An electron of energy $E$ tunnels through a sharp-faced rectangular barrier of height $V_0$ and thickness $d$ between identical electrodes. In this effective-mass model, $k$ is the wavenumber in the electrodes (mass $m_1$) and $\kappa$ the decay constant in the layer (mass $m_2$). Panel (a) marks four electrons; panel (b) shows the transmission probability $T$ for all four, multiplied by $e^{2\kappa d}$.

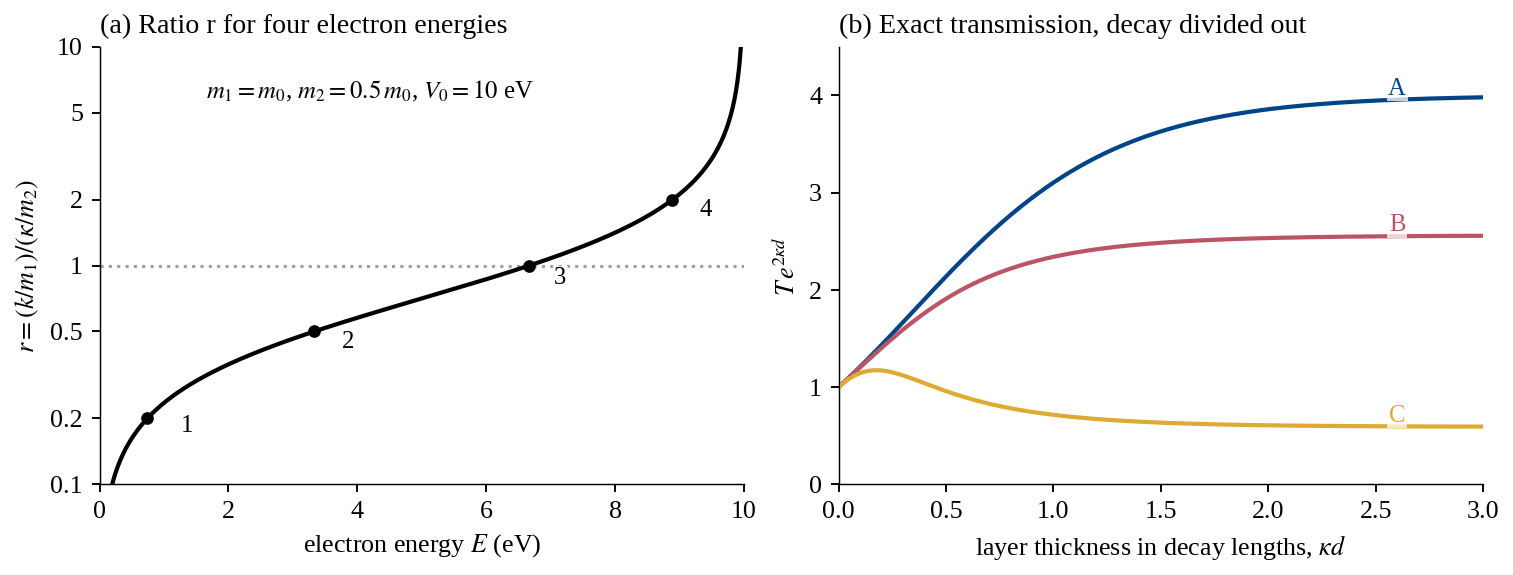

A fifth electron sits where the curve in (a) reaches $r=5$. What does it follow in (b)?

- (i) Curve A
- (ii) Curve B
- (iii) Curve C
- (iv) A new curve above A

**Answer: (iii).** Four electrons give three curves because $r$ enters only through a sum that is unchanged by $r\to1/r$:

$$\frac1T=1+\frac14\left(r+\frac1r\right)^2\sinh^2(\kappa d)$$

On the logarithmic axis, the fifth electron is the mirror image of electron 1 in the dotted line, so the two share a curve.

- **(i)** fails because A requires $r=1$, where the sum is smallest.
- **(ii)** fails because B belongs to the mirror pair 2 and 4.
- **(iv)** fails because no $r$ makes the sum smaller than at $r=1$, so nothing rises above A.

The shared curve means equal $T$ at equal $\kappa d$. Since $\kappa\propto\sqrt{V_0-E}$, the fifth electron's layer is then about seven times thicker in nanometres than electron 1's.